\section*{Huang--Rhys factor and band width from the Tanabe--Sugano slope}

I consider a $d^N$ ion at the centre of a regular octahedron of six ligands, each of mass $M$, at the distance $R$. The cubic field raises the two $e_g$ orbitals by $3\Delta/5$ and lowers the three $t_{2g}$ orbitals by $2\Delta/5$. The Racah parameters $B$ and $C$ describe the repulsion between the $d$ electrons. I write $E$ for the energy of an excited term above the ground term, and I take $E$, $R$ and $\Delta$ at the equilibrium geometry of the ground term. My results hold under five premises.

\begin{enumerate}
\item The nuclei move on Born--Oppenheimer surfaces, and the terms have no spin--orbit splitting.
\item One vibration couples to the transition: the breathing of the octahedron, harmonic with angular frequency $\omega$ in the ground term. Couplings to distortions of lower symmetry are set to zero, for orbitally degenerate terms too.
\item The splitting follows $\Delta\propto R^{-n}$, while $B$ and $C$ do not depend on $R$.
\item The transition energy is kept to first order in the displacement.
\item The transition moment does not depend on the displacement, the initial vibrational state is thermal at temperature $T$, and there is no lifetime broadening. Line shapes have unit area, with the powers of the photon energy divided out.
\end{enumerate}

\subsection*{Problem 1. What the slope counts}

Show that the slope of a Tanabe--Sugano curve is $s=\partial E/\partial\Delta$ at fixed $B$ and $C$, and express it through orbital occupations.

\paragraph{Solution.} With $N_e$ the number operator of the $e_g$ electrons, the electronic Hamiltonian is
\begin{equation}
H_{\rm el}=H_{\rm rep}(B,C)+\Delta\left(N_e-\tfrac25N\right),
\end{equation}
apart from a part common to all terms, which drops out of $E$. It is linear in $B$, $C$ and $\Delta$, so $E$ is homogeneous of degree one in them: $E=B\,\varphi(\Delta/B,C/B)$. The diagram plots $\varphi=E/B$ against $\Delta/B$ at fixed $C/B$. The factors of $B$ cancel in the derivative, and the plotted slope is $\partial E/\partial\Delta$.

For eigenvalues that are simple within their block of spin and symmetry, I apply the Hellmann--Feynman theorem to each of the two terms and subtract:
\begin{equation}\label{eq:slope}
s=\frac{\partial E}{\partial\Delta}=\langle N_e\rangle_{\rm excited}-\langle N_e\rangle_{\rm ground}.
\end{equation}
The slope is the mean number of electrons that the transition moves from $t_{2g}$ to $e_g$.

\subsection*{Problem 2. Slopes of the $d^5$ quartets}

Take a high-spin $d^5$ ion with the ground term ${}^6A_{1g}(t_{2g}^3e_g^2)$. Measured from that term, the Tanabe--Sugano matrix of ${}^4T_{1g}$ in the basis $t_{2g}^4e_g$, $t_{2g}^3e_g^2$, $t_{2g}^2e_g^3$ is
\begin{equation}\label{eq:T1}
\begin{pmatrix}
10B+6C-\Delta & -3\sqrt2\,B & C\\
-3\sqrt2\,B & 19B+7C & -3\sqrt2\,B\\
C & -3\sqrt2\,B & 10B+6C+\Delta
\end{pmatrix}.
\end{equation}
The single ${}^4A_{1g}$ term and the two ${}^4E_g$ terms belong to $t_{2g}^3e_g^2$. The first lies at $10B+5C$, and the other two have the matrix
\begin{equation}\label{eq:Eg}
\begin{pmatrix}
13B+5C & -2\sqrt3\,B\\
-2\sqrt3\,B & 14B+5C
\end{pmatrix}.
\end{equation}
Find the slopes of these three terms and of the lowest ${}^4T_{1g}$ term.

\paragraph{Solution.} The eigenvalues of \eqref{eq:Eg} are $10B+5C$ and $17B+5C$. Neither they nor the ${}^4A_{1g}$ energy contain $\Delta$, so all three have $s=0$. This agrees with \eqref{eq:slope}, since they have $N_e=2$, like the ground term.

For \eqref{eq:T1} I abbreviate $u=10B+6C-E$ and $y=19B+7C-E$. Expanding the secular determinant gives
\begin{equation}\label{eq:secular}
y\,(u^2-\Delta^2-C^2)-36B^2(u-C)=0 .
\end{equation}
At $\Delta=0$ the roots are $10B+5C$, $7B+7C$ and $22B+7C$. For $y\neq0$ I solve for $\Delta^2=u^2-C^2-36B^2(u-C)/y$ and differentiate with respect to $\Delta$, using $du/d\Delta=dy/d\Delta=-s$ and $y-u+C=9B+2C$. The result is
\begin{equation}\label{eq:sT1}
s=-\frac{\Delta}{u-18B^2(9B+2C)/y^2}.
\end{equation}
If $(c_1,c_2,c_3)$ is the normalised eigenvector, \eqref{eq:slope} gives the same slope as $s=c_1^2+2c_2^2+3c_3^2-2=c_3^2-c_1^2$, whence $s\ge-1$.

The lowest eigenvalue is the minimum over all trial vectors of expectation values linear in $\Delta$, so it is concave in $\Delta$. By \eqref{eq:secular} it is also even in $\Delta$. An even concave function cannot rise at positive argument, so the lowest ${}^4T_{1g}$ term has $-1\le s\le0$.

\subsection*{Problem 3. The breathing coordinate}

Find the breathing coordinate $Q$ whose mass is the mass $M$ of one ligand, and the derivative of the transition energy with respect to it.

\paragraph{Solution.} I keep the central ion at rest and move every ligand outward by the same $\delta R$. The kinetic energy is $6\times\frac12M(\delta\dot R)^2$, and this equals $\frac12M\dot Q^2$ for
\begin{equation}
Q=\sqrt6\,\delta R .
\end{equation}
With $P$ the momentum conjugate to $Q$, the vibrational Hamiltonian of the ground term is
\begin{equation}
H_g=\frac{P^2}{2M}+\frac12M\omega^2Q^2 .
\end{equation}
At the displacement $Q$ the splitting is $\Delta\,[1+Q/(\sqrt6R)]^{-n}$. By premise 3 the transition energy depends on $Q$ through this splitting, and the chain rule at $Q=0$ gives
\begin{equation}\label{eq:f}
f\equiv\frac{dE}{dQ}=-\frac{n\Delta s}{\sqrt6\,R}.
\end{equation}
By premise 4 the vibrational Hamiltonian of the excited term is then
\begin{equation}\label{eq:He}
H_e=H_g+E+fQ .
\end{equation}

\subsection*{Problem 4. The Huang--Rhys factor}

Find the change of bond length in the excited term, the relaxation energy $E_r$, and the Huang--Rhys factor, defined as $S=E_r/\hbar\omega$.

\paragraph{Solution.} I complete the square in \eqref{eq:He}:
\begin{equation}
\frac12M\omega^2Q^2+fQ=\frac12M\omega^2(Q-Q_0)^2-E_r ,
\end{equation}
with $Q_0=-f/(M\omega^2)$ and $E_r=f^2/(2M\omega^2)$. The excited term is an oscillator of the same frequency about a shifted minimum. Inserting \eqref{eq:f},
\begin{equation}\label{eq:relax}
\delta R_0=\frac{Q_0}{\sqrt6}=\frac{n\Delta s}{6M\omega^2R},\qquad
E_r=\frac{n^2\Delta^2s^2}{12M\omega^2R^2}.
\end{equation}
For positive $n$ and $\Delta$, a rising Tanabe--Sugano curve means that the octahedron expands on excitation, and a falling curve means that it contracts. Division by $\hbar\omega$ gives
\begin{equation}\label{eq:S}
\boxed{S=\frac{n^2\Delta^2}{12MR^2\hbar\omega^3}\left(\frac{\partial E}{\partial\Delta}\right)^2 .}
\end{equation}
The zero-point energies of the two terms are equal, so the zero-phonon line lies at $E_0=E-S\hbar\omega$.

\subsection*{Problem 5. The vibronic lines}

Find the positions and weights of the absorption lines at temperature $T$.

\paragraph{Solution.} I write $Q=\ell(b+b^\dagger)$, with $\ell^2=\hbar/(2M\omega)$ and $[b,b^\dagger]=1$, and introduce the displacement operator $D(\eta)=\exp(\eta b^\dagger-\eta^*b)$. For the real argument $\lambda=Q_0/(2\ell)$ it shifts $Q$ by $Q_0$, so that
\begin{equation}
H_e=E_0+D(\lambda)H_gD(-\lambda),\qquad
\lambda^2=\frac{f^2}{2M\hbar\omega^3}=S .
\end{equation}
If $|v\rangle$ are the eigenstates of $H_g$, those of $H_e$ are $D(\lambda)|v'\rangle$. By premise 5 the line shape at photon energy $\varepsilon$ is
\begin{equation}
L(\varepsilon)=\sum_{v,v'}\rho_v\,|\langle v'|D(-\lambda)|v\rangle|^2\,
\delta\bigl(\varepsilon-E_0-(v'-v)\hbar\omega\bigr),
\end{equation}
where $\rho_v=(1-e^{-x})e^{-vx}$ and $x=\hbar\omega/k_BT$. In the Fourier transform the sum over $v'$ closes by completeness, and the free motion turns $b^\dagger$ into $b^\dagger e^{i\omega t}$:
\begin{equation}
G(t)=\int L(\varepsilon)e^{-i\varepsilon t/\hbar}d\varepsilon
=e^{-iE_0t/\hbar}\bigl\langle D(\lambda e^{i\omega t})D(-\lambda)\bigr\rangle .
\end{equation}
The brackets now denote the thermal average. The Baker--Campbell--Hausdorff formula combines the two operators into $e^{-iS\sin\omega t}D(\eta)$, with $\eta=\lambda(e^{i\omega t}-1)$ and $|\eta|^2=2S(1-\cos\omega t)$. For a thermal harmonic oscillator and an operator $X$ linear in $b$ and $b^\dagger$, Bloch's identity states $\langle e^X\rangle=e^{\langle X^2\rangle/2}$. It gives $\langle D(\eta)\rangle=\exp[-|\eta|^2(\bar v+\frac12)]$, where $\bar v=1/(e^x-1)$. Collecting the exponents, I obtain
\begin{equation}\label{eq:G}
\ln G=-\frac{iE_0t}{\hbar}+S(\bar v+1)(e^{-i\omega t}-1)+S\bar v\,(e^{i\omega t}-1).
\end{equation}

The line at $E_0+p\hbar\omega$ has as its weight $w_p$ the coefficient of $e^{-ip\omega t}$ in $e^{iE_0t/\hbar}G$. For $p\ge0$ the product of the two exponential series yields
\begin{equation}
w_p=e^{-S(2\bar v+1)}\sum_{j=0}^\infty\frac{[S(\bar v+1)]^{p+j}\,[S\bar v]^j}{(p+j)!\,j!},
\end{equation}
and for negative $p$ the factors $\bar v+1$ and $\bar v$ change places, with $|p|$ for $p$. The sum is the series of the modified Bessel function $I_{|p|}$. With $2\bar v+1=\coth(x/2)$ and $2\sqrt{\bar v(\bar v+1)}=1/\sinh(x/2)$, both cases become
\begin{equation}\label{eq:wp}
w_p=\exp\left(\frac{px}{2}-S\coth\frac x2\right)I_{|p|}\!\left(\frac{S}{\sinh(x/2)}\right).
\end{equation}
At $T=0$ I have $\bar v=0$, the lines with $p<0$ vanish, and the rest form the Poisson progression
\begin{equation}\label{eq:poisson}
w_p=e^{-S}\frac{S^p}{p!}.
\end{equation}

\subsection*{Problem 6. The band width}

Find the mean and the variance of the band, the condition under which its envelope is Gaussian, and the full width at half maximum of that Gaussian.

\paragraph{Solution.} The cumulants $\kappa_j$ of $L$ are defined by $\ln G=\sum_{j\ge1}\kappa_j(-it/\hbar)^j/j!$. From \eqref{eq:G} the mean is $\kappa_1=E_0+S\hbar\omega=E$, so the centroid of the band is the energy read from the diagram. For $j\ge2$,
\begin{equation}
\kappa_j=S(\hbar\omega)^j\left[\bar v+1+(-1)^j\bar v\right].
\end{equation}
The variance and the skewness are therefore
\begin{equation}\label{eq:moments}
\sigma^2=S(\hbar\omega)^2\coth\frac x2,\qquad
\gamma=\frac{\kappa_3}{\sigma^3}=\frac{1}{\sqrt S\,\coth^{3/2}(x/2)} .
\end{equation}
Every cumulant with $j\ge3$ obeys $\kappa_j/\sigma^j\le[S\coth(x/2)]^{1-j/2}$. All of these ratios tend to zero as $S\coth(x/2)$ grows, and so does the line spacing in units of $\sigma$. The envelope thus becomes the Gaussian $\exp[-(\varepsilon-E)^2/2\sigma^2]$ for
\begin{equation}\label{eq:cond}
S\coth\frac{\hbar\omega}{2k_BT}\gg1 .
\end{equation}
This Gaussian falls to half its height at $|\varepsilon-E|=\sigma\sqrt{2\ln2}$, so its full width at half maximum is
\begin{equation}\label{eq:W}
\boxed{W=\hbar\omega\sqrt{8\ln2\;S\coth\frac{\hbar\omega}{2k_BT}} .}
\end{equation}
Under \eqref{eq:cond}, $W$ is the full width at half maximum of the envelope. The variance \eqref{eq:moments} holds for every $S$, so outside that condition $W$ still is the width of the Gaussian that has the variance of the band.

At $T=0$ the width is $\hbar\omega\sqrt{8\ln2\,S}$, and for $k_BT\gg\hbar\omega$ it approaches $\sqrt{16\ln2\,E_rk_BT}$. Inserting \eqref{eq:S} into \eqref{eq:W}, and using $\langle\delta R^2\rangle=\langle Q^2\rangle/6=\hbar\coth(x/2)/(12M\omega)$, I find
\begin{equation}\label{eq:Wslope}
W=\sqrt{8\ln2}\;n\Delta\,|s|\,\frac{\sqrt{\langle\delta R^2\rangle}}{R}.
\end{equation}
The bands of one centre share $n$, $\Delta$ and $\langle\delta R^2\rangle$, so their widths stand in the ratio of the magnitudes of their slopes.

For emission from the thermalised excited term the two oscillators change roles. The weights $w_p$ then sit at $E_0-p\hbar\omega$, the centroid is $E-2S\hbar\omega$, and the Stokes shift between the two centroids is $2S\hbar\omega=2E_r$.

\subsection*{Problem 7. Flat terms}

Find the spectrum of a term with zero slope. Then relax premise 3 by letting $B$ and $C$ both vary as $R^m$, and find $S$ again.

\paragraph{Solution.} For $s=0$, equation \eqref{eq:S} gives $S=0$, and \eqref{eq:G} reduces to $G=e^{-iEt/\hbar}$. The spectrum is one sharp line at $E$ at every temperature. The ${}^4A_{1g}$ and ${}^4E_g$ terms of Problem 2 are of this kind: they are reached by a spin flip within $t_{2g}^3e_g^2$, which leaves $N_e$ unchanged. A change of spin does not by itself make a line sharp, since the transition to ${}^4T_{1g}$ changes the spin by the same amount and has the slope \eqref{eq:sT1}.

When $B$ and $C$ vary, I use Euler's theorem for the homogeneous function $E$ of Problem 1, which gives $B\,\partial E/\partial B+C\,\partial E/\partial C=E-\Delta s$. Hence $R\,dE/dR=-n\Delta s+m(E-\Delta s)$. The steps of Problems 3 and 4 then lead to
\begin{equation}\label{eq:Sm}
S_m=\frac{[\,n\Delta s-m(E-\Delta s)\,]^2}{12MR^2\hbar\omega^3}.
\end{equation}
A flat term acquires $S_m=m^2E^2/(12MR^2\hbar\omega^3)$, which is of second order in $m$.

\subsection*{Problem 8. The frequency in a cubic perovskite}

In a cubic perovskite of lattice constant $a$, place the octahedral cations at the cube corners and the fluorine ions at the midpoints of the edges. As a model, join each such cation to its six ligands by springs of constant $K$, and admit no other force. Fix $K$ from the elastic constant $C_{11}$. Find $\omega$ and $E_r$ for an impurity that keeps the bond length and the spring of the cation it replaces, with the surrounding cations held at rest.

\paragraph{Solution.} The bond length is $R=a/2$. I apply a uniaxial strain $\xi$ along a cube axis, under which each fluorine ion stays at its midpoint by symmetry. Two bonds per cell lie along this axis, and each stretches by $\xi a/2$. Equating the spring energy per cell to the elastic energy,
\begin{equation}
2\times\frac12K\left(\frac{\xi a}{2}\right)^2=\frac12C_{11}\xi^2a^3,\qquad K=2aC_{11}.
\end{equation}
In the breathing motion each ligand stretches its inner bond by $\delta R$ and compresses its outer bond by the same amount. The twelve springs store the energy $KQ^2$. Equating it to $\frac12M\omega^2Q^2$ gives
\begin{equation}\label{eq:omega}
\omega=2\sqrt{\frac{aC_{11}}{M}} .
\end{equation}
With $M\omega^2R^2=a^3C_{11}$, equations \eqref{eq:relax} become
\begin{equation}\label{eq:perov}
\delta R_0=\frac{n\Delta s}{12a^2C_{11}},\qquad
E_r=\frac{n^2\Delta^2s^2}{12a^3C_{11}} .
\end{equation}
Neither contains the ligand mass, so at fixed springs $S=E_r/\hbar\omega$ grows as $\sqrt M$.

\subsection*{Problem 9. The ${}^4T_{1g}$ band of Mn$^{2+}$ in a model of KMgF$_3$}

Put Mn$^{2+}$, a $d^5$ ion taken to be high-spin, on the Mg site of KMgF$_3$ in the model of Problem 8. Use the compiled values (Vaitheeswaran 2007) $a=3.9897$~\AA{} (room temperature) and $C_{11}=138$~GPa (temperature not stated) at all temperatures, and the fluorine mass $M=18.998$~amu. The assumed parameters of the model are $B=0.10$~eV, $C=0.40$~eV, $\Delta=1.0$~eV and $n=5$. Find $S$ and $W$ for the lowest ${}^4T_{1g}$ term, decide whether its band is Gaussian, and compare it with the lowest flat terms.

\paragraph{Solution.} My results rest on the assumed parameters and on the spring model, and so they are properties of this model. The lowest eigenvalue of \eqref{eq:T1} is $E=2.27$~eV, and \eqref{eq:sT1} gives the slope $s=-0.931$. The eigenvector has the weights $c_1^2=0.955$, $c_2^2=0.021$ and $c_3^2=0.024$, and $c_3^2-c_1^2$ reproduces this slope. The term is mainly $t_{2g}^4e_g$, reached by moving an electron from $e_g$ to $t_{2g}$.

The lattice data give $R=1.995$~\AA{} and $K=110$~N/m, and \eqref{eq:omega} gives $\hbar\omega=55.0$~meV. From \eqref{eq:perov}, each bond contracts by $2.83$~pm in the excited term, and the relaxation energy is $E_r=33.0$~meV. Equation \eqref{eq:S} yields
\begin{equation}
S=0.600 .
\end{equation}
The zero-phonon line lies at $E_0=2.24$~eV, and the Stokes shift is $66.0$~meV. From \eqref{eq:W}, \eqref{eq:moments}, \eqref{eq:wp} and \eqref{eq:poisson} I obtain the widths, the skewness and the zero-phonon weights:

\begin{center}
\begin{tabular}{ccccc}
$T$ (K) & $S\coth(x/2)$ & $W$ (meV) & $\gamma$ & $w_0$\\
\hline
0 & 0.600 & 100 & 1.29 & 0.549\\
150 & 0.618 & 102 & 1.24 & 0.542\\
300 & 0.763 & 113 & 0.901 & 0.492\\
600 & 1.23 & 144 & 0.438 & 0.382
\end{tabular}
\end{center}

The largest value of $S\coth(x/2)$ in the table is 1.23, so condition \eqref{eq:cond} is not met. The band of the model is a skewed progression of spacing $\hbar\omega$, and the tabulated $W$ is the width of the Gaussian of equal variance. At $T=0$ the lines $p=0,1,2,3$ carry the weights 0.549, 0.329, 0.099 and 0.020. Since $w_{p+1}/w_p=S/(p+1)$ and $S<1$, the zero-phonon line is the strongest of them. At 300~K the first line above it has the weight $w_1=0.327$, and the first hot line has $w_{-1}=0.039$.

The band peaks at the zero-phonon line, $33.0$~meV below the centroid $E$ at which a Gaussian would peak. The figure shows the weights \eqref{eq:wp} for $S=0.600$ at 300~K, together with the Gaussian of the same mean and variance, which has the width $W=113$~meV and is multiplied by $\hbar\omega$ to give a weight per line. The first hot line falls short of the Gaussian, while the line $p=3$ in the high-energy tail exceeds it, as expected from the positive skewness $\gamma=0.901$.

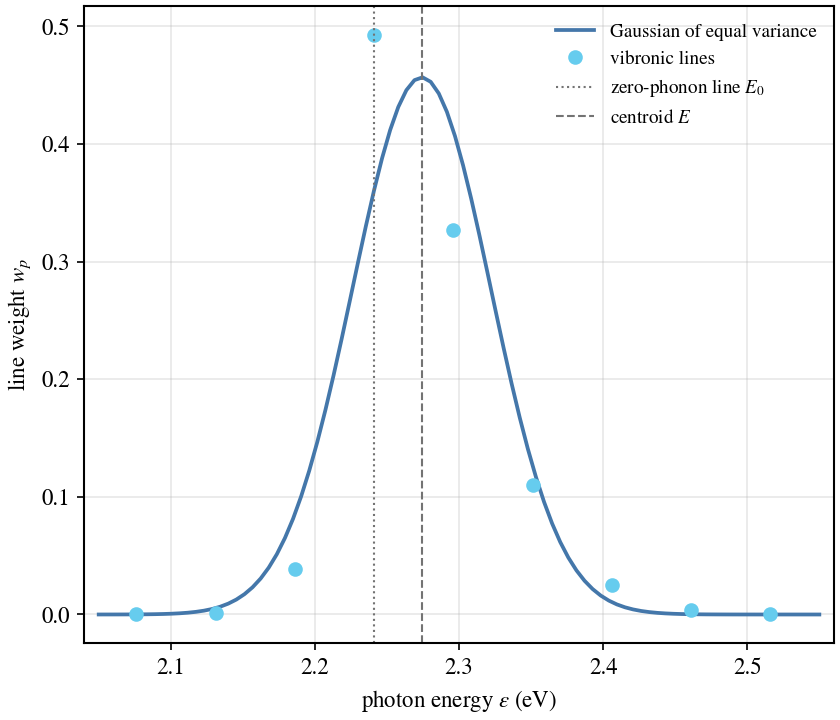

At fixed $M$, $R$, $\Delta$ and $s$, equations \eqref{eq:S} and \eqref{eq:W} give $S\propto n^2\omega^{-3}$ and $W(T=0)\propto n\,\omega^{-1/2}$. A breathing mode of half the frequency would therefore multiply $S$ by 8 and the zero-temperature width by $\sqrt2$.

The lowest flat terms, ${}^4A_{1g}$ and ${}^4E_g$, coincide at $10B+5C=3$~eV and have $S=0$ under premise 3. If I let $B$ and $C$ vary with an assumed exponent $m=0.2$, equation \eqref{eq:Sm} gives $S_m=0.010$ for them and $S_m=0.777$ for ${}^4T_{1g}$. At 300~K the flat terms then keep the fraction 0.987 of their intensity in the zero-phonon line, while ${}^4T_{1g}$ keeps 0.408 and puts the rest into its breathing sidebands.